\section*{Specular X-ray reflection from a rough interface: the Nevot--Croce factor}

A plane wave with time factor $e^{-i\omega t}$ falls from medium 1 onto medium 2. The $z$ axis points into medium 2, and the electric field is perpendicular to the plane of incidence. Both media are uniform and non-magnetic, and medium 1 is transparent. Their normal wavevectors are $k_1>0$ and $k_2$, with $\operatorname{Im}k_2\ge 0$. At a flat interface the field and its $z$ derivative are continuous, which gives the Fresnel amplitude
\begin{equation}
r_F=\frac{k_1-k_2}{k_1+k_2}.
\end{equation}
The rough interface lies at $z=\zeta$, where $\zeta$ varies along the surface with a Gaussian distribution of mean zero and rms width $\sigma$. The problems derive the specular amplitude $r$, referred to the mean plane $z=0$, and apply it to silicon.

\subsection*{Problem 1: Average of a phase factor}

Find $\langle e^{iq\zeta}\rangle$ for real or complex $q$.

\textbf{Solution.} Completing the square in the exponent gives
\begin{equation}
-\frac{\zeta^2}{2\sigma^2}+iq\zeta=-\frac{(\zeta-iq\sigma^2)^2}{2\sigma^2}-\frac{q^2\sigma^2}{2}.
\end{equation}
The integrand is analytic and decays at both ends of the real axis, so the integration path can be shifted by $iq\sigma^2$. The remaining Gaussian is normalised, hence
\begin{equation}
\langle e^{iq\zeta}\rangle=e^{-q^2\sigma^2/2}.
\end{equation}
Complex $q$ is needed because $k_2$ is complex in an absorbing medium and imaginary under total reflection.

\subsection*{Problem 2: Matching at a displaced interface}

Treat a patch of the surface as a flat interface at height $\zeta$, with its slope neglected. The field is $Ae^{ik_1z}+Be^{-ik_1z}$ above it and $Ce^{ik_2z}$ below it. Express $A$ and $B$ through $C$.

\textbf{Solution.} Continuity of the field and of its derivative at $z=\zeta$ requires
\begin{align}
Ae^{ik_1\zeta}+Be^{-ik_1\zeta}&=Ce^{ik_2\zeta},\\
k_1\left(Ae^{ik_1\zeta}-Be^{-ik_1\zeta}\right)&=k_2Ce^{ik_2\zeta}.
\end{align}
Dividing the second line by $k_1$, then adding it to the first or subtracting it, gives
\begin{align}
A&=C\,\frac{k_1+k_2}{2k_1}\,e^{-i(k_1-k_2)\zeta},\\
B&=C\,\frac{k_1-k_2}{2k_1}\,e^{i(k_1+k_2)\zeta}.
\end{align}
The incident amplitude carries the difference of the wavevectors, and the reflected amplitude carries their sum.

\subsection*{Problem 3: The Nevot--Croce factor}

Assume that the transmitted amplitude $C$ is the same for all patches, and that the specular amplitude is the ratio of the averaged amplitudes, $r=\langle B\rangle/\langle A\rangle$. Find $r$. Compare it with the result for a uniform incident amplitude $A$.

\textbf{Solution.} Problem 1 supplies both averages:
\begin{align}
\langle A\rangle&=C\,\frac{k_1+k_2}{2k_1}\,e^{-(k_1-k_2)^2\sigma^2/2},\\
\langle B\rangle&=C\,\frac{k_1-k_2}{2k_1}\,e^{-(k_1+k_2)^2\sigma^2/2}.
\end{align}
Since $(k_1+k_2)^2-(k_1-k_2)^2=4k_1k_2$, their ratio is
\begin{equation}
r=r_F\,e^{-2k_1k_2\sigma^2}.
\end{equation}
This exponential is the Nevot--Croce factor.

If $A$ is uniform instead, each patch reflects with $B/A=r_Fe^{2ik_1\zeta}$. Averaging this quotient gives
\begin{equation}
r_{DW}=r_F\,e^{-2k_1^2\sigma^2},
\end{equation}
which contains the Debye--Waller amplitude factor. The two factors therefore differ in which amplitude is held uniform along the surface.

\subsection*{Problem 4: An independent check at small roughness}

Replace the rough interface by a graded layer whose squared normal wavevector is the lateral average of the two media. Find its reflection amplitude through order $\sigma^2$ at fixed $k_1$ and $k_2$.

\textbf{Solution.} At depth $z$ the fraction of medium 2 is $\Phi(z/\sigma)$, where $\Phi$ is the cumulative normal distribution. With the unit step $H(z)$, the squared wavevector differs from that of a sharp interface by
\begin{equation}
D(z)=(k_2^2-k_1^2)\left[\Phi(z/\sigma)-H(z)\right].
\end{equation}
The bracket is odd in $z$, so $\int D\,dz=0$. Its first moment is $-\sigma^2/2$, hence
\begin{equation}
\int zD\,dz=\frac{(k_1^2-k_2^2)\sigma^2}{2}.
\end{equation}

Let $\psi$ and $\chi$ be the fields for the sharp and the graded interface, each with unit incident amplitude. Their wave equations give $(\psi\chi'-\chi\psi')'=-D\psi\chi$. Deep in medium 2 both fields are proportional to $e^{ik_2z}$, so $\psi\chi'-\chi\psi'$ vanishes there. Far inside medium 1 it equals $2ik_1(r_F-r)$. Integration over $z$ then yields
\begin{equation}
r-r_F=\frac{i}{2k_1}\int D\,\psi\chi\,dz.
\end{equation}
Near the interface $\psi=t(1+ik_2z)+O(z^2)$, with $t=2k_1/(k_1+k_2)$. The value and slope of $\chi$ at $z=0$ approach those of $\psi$ as $\sigma\to0$. The zeroth moment of $D$ vanishes, so the first moment gives the leading term:
\begin{equation}
r-r_F=\frac{i}{2k_1}\,2ik_2t^2\,\frac{(k_1^2-k_2^2)\sigma^2}{2}+O(\sigma^3)
=-2k_1k_2\sigma^2r_F+O(\sigma^3).
\end{equation}
This is the expansion of the Nevot--Croce result through order $\sigma^2$. For the averaged layer, the product $k_1k_2$ thus follows without the assumption of a uniform $C$.

\subsection*{Problem 5: The Debye--Waller limit and total reflection}

Let medium 1 be vacuum and medium 2 a transparent medium of index $n<1$. With the vacuum wavevector $k_0$, define $k_c^2=k_0^2(1-n^2)$, so that $k_2^2=k_1^2-k_c^2$. Compare the two factors for $k_1\gg k_c$ and for $k_1<k_c$.

\textbf{Solution.} For $k_1\ge k_c$ the logarithm of the Nevot--Croce factor divided by the Debye--Waller factor is
\begin{equation}
2k_1(k_1-k_2)\sigma^2=\frac{2k_1}{k_1+k_2}\,k_c^2\sigma^2.
\end{equation}
It falls from $2k_c^2\sigma^2$ at $k_1=k_c$ towards $k_c^2\sigma^2$ for $k_1\gg k_c$. Far above the critical angle the exponents agree in relative terms, because $k_2/k_1\to1$. The factors themselves keep the ratio $e^{k_c^2\sigma^2}$, which is close to one if $k_c\sigma\ll1$. Under both conditions
\begin{equation}
e^{-2k_1k_2\sigma^2}\simeq e^{-2k_1^2\sigma^2}.
\end{equation}
The corresponding intensity factor is $e^{-4k_1^2\sigma^2}=e^{-Q^2\sigma^2}$, with the momentum transfer $Q=2k_1$ in units of $\hbar$.

Below the critical angle $k_2=i\kappa$ with $\kappa>0$. The Nevot--Croce factor becomes the pure phase $e^{-2ik_1\kappa\sigma^2}$, so $|r|=|r_F|=1$ and total reflection survives. The Debye--Waller factor would reduce the reflected intensity there.

\subsection*{Problem 6: Silicon surface at 8 keV}

A silicon surface in vacuum has $\sigma=$ 0.3 nm. Model silicon as transparent with index $n=1-\delta$ and an assumed decrement given by $10^6\delta=$ 7.5. Find the intensity factors at grazing angles $\theta$ of 0.3, 1 and 2 degrees. Then find the roughness $\sigma_{DW}$ that a Debye--Waller analysis would assign to the Nevot--Croce intensity.

\textbf{Solution.} The vacuum wavevector is $k_0=E/(\hbar c)=$ 40.5 nm$^{-1}$, where $E$ is the photon energy. The model gives $k_c=$ 0.157 nm$^{-1}$, a critical angle of 0.222 degrees and $k_c\sigma=$ 0.0471. The normal wavevectors are
\begin{equation}
k_1=k_0\sin\theta,\qquad k_2=\sqrt{k_1^2-k_c^2}.
\end{equation}
Equating $e^{-4k_1^2\sigma_{DW}^2}$ to $e^{-4k_1k_2\sigma^2}$ gives
\begin{equation}
\sigma_{DW}=\sigma\sqrt{k_2/k_1}.
\end{equation}
In the table, $F_{NC}=e^{-4k_1k_2\sigma^2}$ and $F_{DW}=e^{-4k_1^2\sigma^2}$ multiply the Fresnel reflectivity $|r_F|^2$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$\theta$ (degrees) & $k_1$ (nm$^{-1}$) & $k_2$ (nm$^{-1}$) & $F_{NC}$ & $F_{DW}$ & $\sigma_{DW}$ (nm)\\
\hline
0.3 & 0.212 & 0.143 & 0.9891 & 0.9839 & 0.2461\\
1 & 0.708 & 0.690 & 0.8388 & 0.8351 & 0.2962\\
2 & 1.41 & 1.41 & 0.4886 & 0.4864 & 0.2991\\
\hline
\end{tabular}
\end{center}

At 2 degrees the roughness lowers the model reflectivity from 9.60 to 4.69 parts per million. A Debye--Waller analysis of this Nevot--Croce intensity would understate $\sigma$ by 0.31 percent. At 0.3 degrees, closer to the critical angle, the understatement grows to 18 percent. The product $k_1k_2$ removes this angle-dependent bias within the model.

Equating the Debye--Waller and Nevot--Croce intensity factors gives the apparent roughness $\sigma_{DW}=\sigma\sqrt{k_2/k_1}$, plotted here against the grazing angle for the silicon surface at 8 keV, with $\sigma=$ 0.3 nm and $10^6\delta=$ 7.5 held fixed. The curve lies below the true $\sigma$ throughout the plotted range. It rises steeply at the smallest angles shown and then flattens as it approaches the true value.

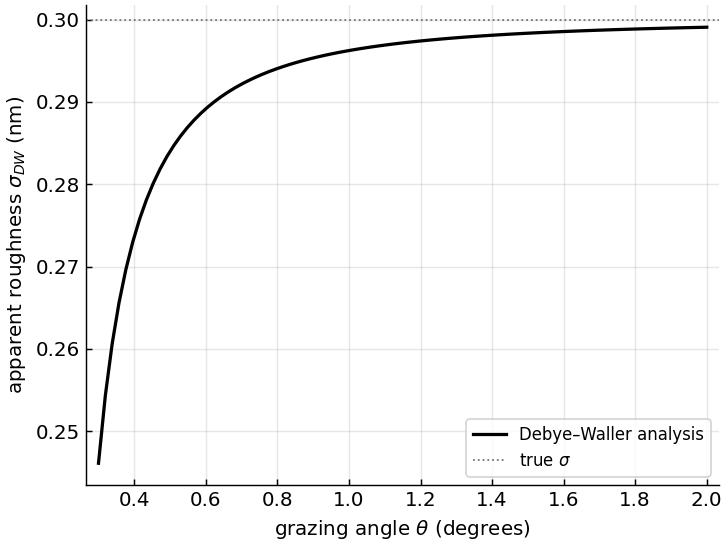

